# What the steepness of the orange parabola measures

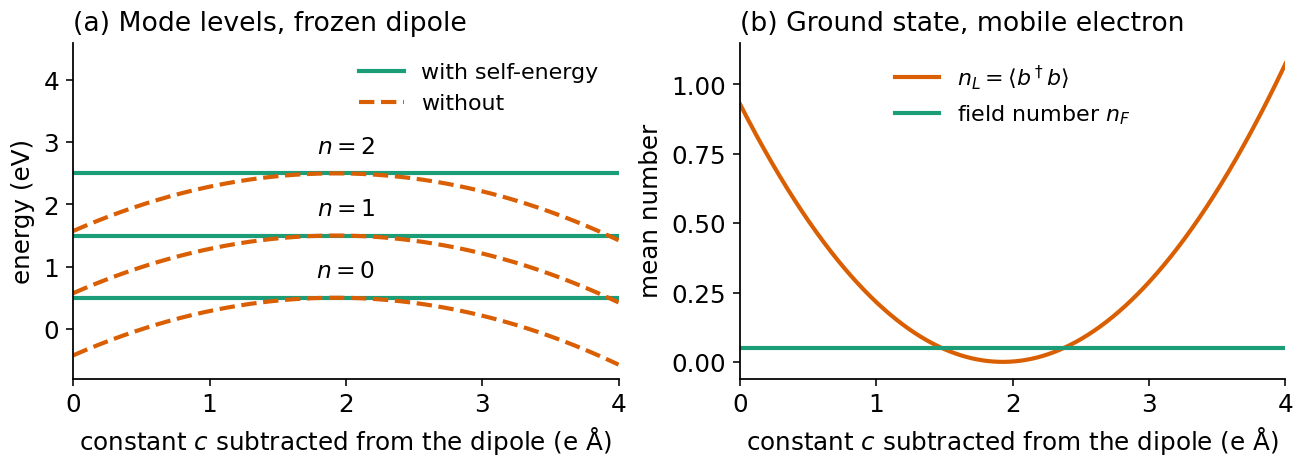

You read the orange curve in (b) as a photon population that $c$ tunes, with its steepness showing how readily the molecule's electron responds. Neither holds: $c$ tunes no light, and the steepness contains nothing about the molecule. It does give you a parameter that isn't printed on the figure: the vacuum field of the cavity mode.

**Why the steepness belongs to the mode**

In the length form of the Hamiltonian, $b$ is built from the displacement field, which includes the molecule's polarization. Subtracting a constant $c$ from the dipole $\mu$ is a unitary change of variables if the dipole self-energy is kept. It shifts the displacement field and leaves the electric field alone. Hence

$$n_L(c)=n_{\min}+\left(\frac{E_v}{\omega}\right)^2\left(\langle\mu\rangle-c\right)^2,$$

where $\omega$ is the mode energy and $E_v$ the rms electric field of the empty mode. The molecule fixes where the minimum sits; the mode alone fixes how fast the curve opens.

**Extracting the vacuum field**

Read the position of the minimum in (b), which is the mean dipole, and the height of the orange curve at $c=0$. The floor $n_{\min}$ is negligible at this scale, so the square root of that height, divided by that position, is $E_v/\omega$. I get 0.50 per e Å. The teal ladder in (a) has a spacing of 1 eV, so $E_v\approx0.50$ V/Å.

Panel (a) offers a check. Without the self-energy, each level sags by $E_v^2(\mu_0-c)^2/\omega$, with $\mu_0$ the frozen dipole, which here is almost equal to $\langle\mu\rangle$. Dividing this sag by the rise of $n_L$ above its minimum at the same $c$ should therefore return $\omega$. Try it at the left edge, with the lowest dashed curve: the ratio agrees with the ladder spacing. The spacing of the dashed levels alone would never have revealed $E_v$, because all three sag equally.

The field also fixes the mode volume:

$$\mathcal V=\frac{2\pi\omega}{(eE_v)^2}\,\frac{e^2}{4\pi\varepsilon_0}
=\frac{2\pi\times1\times14.40}{0.50^2}\ \text{Å}^3\approx 360\ \text{Å}^3 .$$

That is about a billionth of a half-wavelength cube. The calculation is a numerical illustration, with one lossless mode and a one-dimensional model molecule with one active electron. The volume was chosen small to make $n_L$ large; it doesn't describe a device.

**Where the electron's motion does appear**

Look at the two points where the orange curve crosses the teal line in (b). Half the distance between them, $h$, is a dipole in its own right, about 0.45 e Å. To second order in the coupling,

$$h^2=\sum_{k\ne0}|\mu_{k0}|^2\,\frac{\omega_k-\omega}{\omega_k+\omega},$$

with $\omega_k$ the molecular excitation energies and $\mu_{k0}$ the dipole matrix elements from the ground state. Without the fraction, the sum would be the squared rms fluctuation of the dipole. The lowest excitation here is at 13.55 eV, so every fraction lies between 0.86 and 1. The fluctuation is therefore at least $h$ and at most about 8% larger. Diagonalizing the uncoupled molecule gives 0.48 e Å, inside that window.

So the crossings don't mark a preferred $c$ at which the photon count becomes correct. Their separation is a ruler for the electron's quantum fluctuations, and it works without knowing $E_v$: a stronger vacuum field steepens the parabola and lifts the teal line together, leaving the crossings in place to this order.

**What this means for your photon count**

The teal line $n_F$ counts the energy of the mode's electric and magnetic fields above the vacuum value, in units of $\omega$. It is flat because $c$ changes no physical field. Even its small height isn't light waiting to escape: this is the coupled ground state, and there is no lower state for an emission to leave behind.